\section*{Nodal domain averages}

\subsection*{Premises and conventions}

I work in a configuration space $\mathbb{R}^d$ with points $\mathbf{x}$, the same mass $m$ for every coordinate, and
\begin{equation}
H=-\frac{\hbar^2}{2m}\nabla^2+V(\mathbf{x}),\qquad H\Psi=E\Psi ,
\label{eq:schr}
\end{equation}
where $V$ is a real local potential and $\Psi$ is a real bound eigenfunction. The node is $\mathcal{N}=\{\mathbf{x}:\Psi(\mathbf{x})=0\}$. A nodal domain $\Omega$ is a connected component of the set where $\Psi\neq0$. An area element is $dS$, and $\mathbf{n}$ is the unit normal pointing out of $\Omega$. For $d=1$ a surface integral means a sum over boundary points. I assume the following.

\begin{enumerate}
\item $\Psi$ is continuous, and it is twice continuously differentiable outside a closed set $\mathcal{S}$, possibly empty, where $V$ is singular.
\item $\Psi$, $V\Psi$ and $|\nabla\Psi|$ are absolutely integrable over $\mathbb{R}^d$.
\item $\mathcal{S}$ and $\mathcal{N}$ have zero volume, and $\mathcal{S}\cap\mathcal{N}$ has zero area. Inside any ball, $\mathcal{S}$ can be enclosed in nested neighbourhoods $\mathcal{S}_\varepsilon$ that shrink to $\mathcal{S}$, whose surface area tends to zero with $\varepsilon$, and on which $|\nabla\Psi|$ stays bounded outside $\mathcal{S}$.
\item The divergence theorem holds on $\Omega\cap B_R$ with $\mathcal{S}_\varepsilon$ removed, for almost every radius $R$ of the ball $B_R$ centred at the origin.
\end{enumerate}

\subsection*{One domain}

On $\Omega$ the sign $s=\pm1$ of $\Psi$ is constant, so $|\Psi|=s\Psi$. Multiplying the eigenvalue equation by $s$ gives, inside $\Omega$ and outside $\mathcal{S}$,
\begin{equation}
-\frac{\hbar^2}{2m}\nabla^2|\Psi|+V|\Psi|=E|\Psi| .
\label{eq:abs}
\end{equation}
I integrate this over $\Omega\cap B_R$ with $\mathcal{S}_\varepsilon$ removed. The divergence theorem turns the Laplacian into a flux of $\nabla|\Psi|$ through three kinds of surface.

\emph{Surface of $\mathcal{S}_\varepsilon$.} The gradient is bounded there and the area tends to zero, so this flux vanishes as $\varepsilon\to0$.

\emph{Sphere $\partial B_R$.} The magnitude of this flux is at most
\begin{equation}
g(R)=\int_{\partial B_R}|\nabla\Psi|\,dS,\qquad
\int_0^\infty g(R)\,dR=\int_{\mathbb{R}^d}|\nabla\Psi|\,d\mathbf{x}<\infty .
\end{equation}
A nonnegative function with a finite integral cannot stay above a positive constant at almost all large $R$. Hence there are admissible radii $R_k\to\infty$ with $g(R_k)\to0$, and I let $R$ grow along them.

\emph{Nodal boundary.} Here $|\Psi|=0$, while $|\Psi|>0$ inside. Where $\nabla\Psi\neq0$, the implicit function theorem makes the boundary a smooth level surface. The tangential derivative of $|\Psi|$ vanishes on it, and $|\Psi|$ decreases towards it from inside. With the gradient taken as the limit from inside,
\begin{equation}
\mathbf{n}\cdot\nabla|\Psi|=-|\nabla\Psi| .
\label{eq:normal}
\end{equation}
Where $\nabla\Psi=0$ both sides are zero, so the relation holds there too.

As $\varepsilon\to0$ and then $R_k\to\infty$, the nodal flux converges by monotone convergence, because its integrand $|\nabla\Psi|$ is nonnegative and the surface grows. The volume integrals converge because $\Psi$ and $V\Psi$ are integrable. The result is
\begin{equation}
\frac{\hbar^2}{2m}\int_{\partial\Omega}|\nabla\Psi|\,dS+\int_\Omega V|\Psi|\,d\mathbf{x}
=E\int_\Omega|\Psi|\,d\mathbf{x}.
\label{eq:balance}
\end{equation}
The integral on the right is positive, so I may divide by it:
\begin{equation}
E=\frac{\hbar^2}{2m}\,\frac{\int_{\partial\Omega}|\nabla\Psi|\,dS}{\int_\Omega|\Psi|\,d\mathbf{x}}
+\frac{\int_\Omega V|\Psi|\,d\mathbf{x}}{\int_\Omega|\Psi|\,d\mathbf{x}} .
\label{eq:domain}
\end{equation}
This holds for each nodal domain separately, with the same $E$.

\subsection*{All domains together}

The domains are disjoint open sets, so there are at most countably many, and I can sum \eqref{eq:balance} over them. The volume integrals add up to integrals over $\mathbb{R}^d$, since $\mathcal{N}$ has zero volume.

For the surface terms I count sides. At a point of $\mathcal{N}$ outside $\mathcal{S}$ with $\nabla\Psi\neq0$, $\Psi$ changes sign across the node. The point therefore borders one positive and one negative domain, and $|\nabla\Psi|$ is the same from both sides. Points with $\nabla\Psi=0$ contribute nothing, and $\mathcal{S}\cap\mathcal{N}$ has zero area. Thus
\begin{equation}
\sum_\Omega\int_{\partial\Omega}|\nabla\Psi|\,dS=2\int_{\mathcal{N}}|\nabla\Psi|\,dS .
\end{equation}
The factor 2 cancels the one in $\hbar^2/2m$, and I obtain
\begin{equation}
\boxed{\;E=\frac{\hbar^2}{m}\,\frac{\int_{\mathcal{N}}|\nabla\Psi|\,dS}{\int|\Psi|\,d\mathbf{x}}
+\frac{\int V|\Psi|\,d\mathbf{x}}{\int|\Psi|\,d\mathbf{x}}\;}
\label{eq:total}
\end{equation}
In units with $\hbar=m=1$ the prefactor of the node term is 1 here, where each piece of node is counted once, and $1/2$ in \eqref{eq:domain}, where one domain sees one side.

\subsection*{Fixed-node form and walker balance}

Now let $\Omega$ be a nodal domain of a trial function, and let $\psi>0$ solve $H\psi=E_\Omega\psi$ in $\Omega$ with $\psi=0$ on $\partial\Omega$. I assume the same regularity and integrability within $\Omega$, a piecewise smooth boundary, and a gradient that extends continuously to its smooth parts from inside. The one-domain derivation uses values in $\Omega$ and limits from inside, so \eqref{eq:domain} holds with $\Psi\to\psi$ and $E\to E_\Omega$. The side counting does not carry over, because the gradients on the two sides of a trial node need not match.

The node term is a rate of absorption. Let walkers of density $f\geq0$ diffuse and branch in imaginary time $\tau$, measured in inverse energy, with reference energy $E_T$ and $f=0$ on $\partial\Omega$:
\begin{equation}
\frac{\partial f}{\partial\tau}=\frac{\hbar^2}{2m}\nabla^2f-(V-E_T)f .
\end{equation}
Integrating over $\Omega$, with the same treatment of the boundary terms, gives
\begin{equation}
\frac{d}{d\tau}\int_\Omega f\,d\mathbf{x}
=-\frac{\hbar^2}{2m}\int_{\partial\Omega}|\nabla f|\,dS-\int_\Omega(V-E_T)f\,d\mathbf{x}.
\end{equation}
For $f=\psi$ and $E_T=E_\Omega$ the left side is zero. The first term on the right, divided by $-\int_\Omega\psi\,d\mathbf{x}$, is then the fraction of walkers absorbed at the node per unit $\tau$, and it equals the node term of \eqref{eq:domain}.

\subsection*{Check on the hydrogenic 2p state}

I use atomic units and a fixed nucleus of charge $Z$, so $V=-Z/r$. With $\Psi=z\,e^{-Zr/2}$,
\begin{equation}
\nabla^2\Psi=\left(\frac{Z^2}{4}-\frac{2Z}{r}\right)\Psi,
\qquad H\Psi=-\frac{Z^2}{8}\Psi .
\end{equation}
The singular set is the origin. A sphere of radius $\varepsilon$ around it has area $4\pi\varepsilon^2\to0$, and $|\nabla\Psi|$ is bounded there. The node is the plane $z=0$, on which $|\nabla\Psi|=e^{-Z\rho/2}$ at distance $\rho$ from the origin. The angular integral of $|\cos\theta|$ is $2\pi$. Hence
\begin{align}
\int_{\mathcal{N}}|\nabla\Psi|\,dS&=2\pi\int_0^\infty\rho\,e^{-Z\rho/2}\,d\rho=\frac{8\pi}{Z^2},\\
\int|\Psi|\,d\mathbf{x}&=2\pi\int_0^\infty r^3e^{-Zr/2}\,dr=\frac{192\pi}{Z^4},\\
\int V|\Psi|\,d\mathbf{x}&=-2\pi Z\int_0^\infty r^2e^{-Zr/2}\,dr=-\frac{32\pi}{Z^2}.
\end{align}
The node term is $Z^2/24$ and the potential term is $-Z^2/6$. Their sum is $-Z^2/8$, the eigenvalue.

\subsection*{Illustration: first excited state of a parabolic well}

I take a one-dimensional model of an electron in a semiconductor well with $V=\tfrac12m\omega^2x^2$. The assumed effective mass is 0.07 free-electron masses, and the assumed level spacing $\hbar\omega$ is 20 meV. With $\ell=\sqrt{\hbar/(m\omega)}$, the first excited state is, up to a constant factor that cancels in every ratio,
\begin{equation}
\Psi(x)=\frac{x}{\ell}\,e^{-x^2/2\ell^2},\qquad
-\frac{\hbar^2}{2m}\Psi''+\frac12m\omega^2x^2\Psi=\frac32\hbar\omega\,\Psi .
\end{equation}
Its node is the point $x=0$, so the node integral is $|\Psi'(0)|=1/\ell$. The other two integrals are
\begin{equation}
\int_{-\infty}^{\infty}|\Psi|\,dx=2\ell,\qquad
\int_{-\infty}^{\infty}x^2|\Psi|\,dx=4\ell^3 .
\end{equation}
Inserting them in \eqref{eq:total} gives
\begin{equation}
E=\frac{\hbar^2}{m}\,\frac{1/\ell}{2\ell}+\frac{m\omega^2}{2}\,\frac{4\ell^3}{2\ell}
=\frac12\hbar\omega+\hbar\omega=\frac32\hbar\omega .
\end{equation}

The node term is not the quantum expectation value of the kinetic energy, which weights with $\Psi^2$:
\begin{equation}
\langle T\rangle=\frac{\hbar^2}{2m}\,
\frac{\int(\Psi')^2\,dx}{\int\Psi^2\,dx}=\frac34\hbar\omega .
\end{equation}

For the assumed parameters, $\ell$ is 7.38 nm, the slope at the node is 0.136 nm$^{-1}$, and $\int|\Psi|\,dx$ is 14.8 nm. The node term is 10 meV and the average potential is 20 meV, compared with $\langle T\rangle$ of 15 meV. The node term and the average potential add up to the model's eigenvalue, 30 meV.

How far out must the integrals run before the node term and the average potential add up to the eigenvalue? The plot shows both terms and their sum with the integrals cut off at $|x|=R$, for an effective mass of 0.07 free-electron masses and $\hbar\omega$ of 20 meV. The sum crosses $E$ at $R=\ell$, where $\Psi'=0$ and no flux passes the cutoff, but it then falls below $E$ and returns to it only as the outer flux dies away at large $R$.

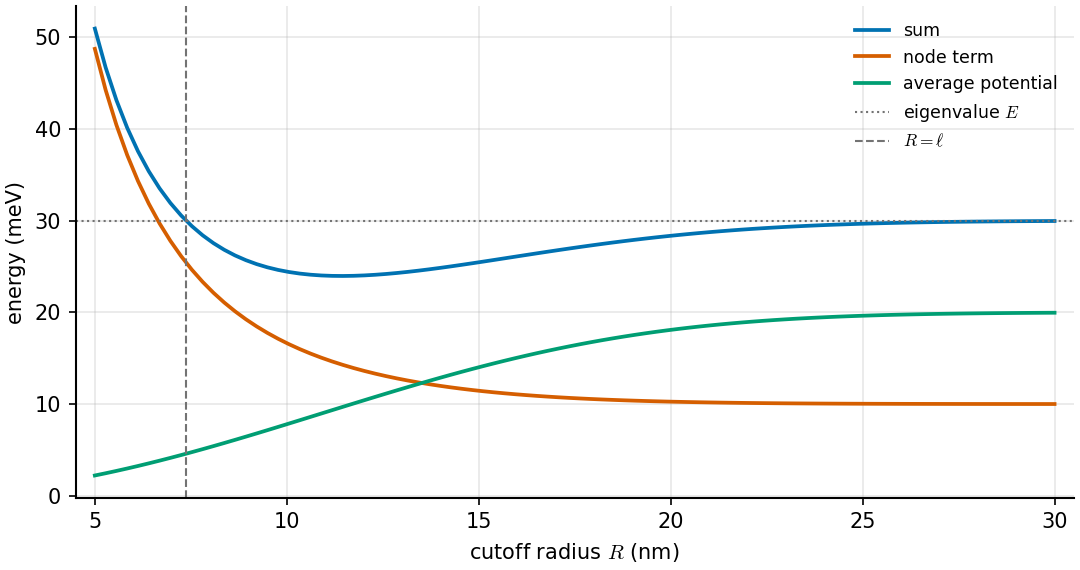

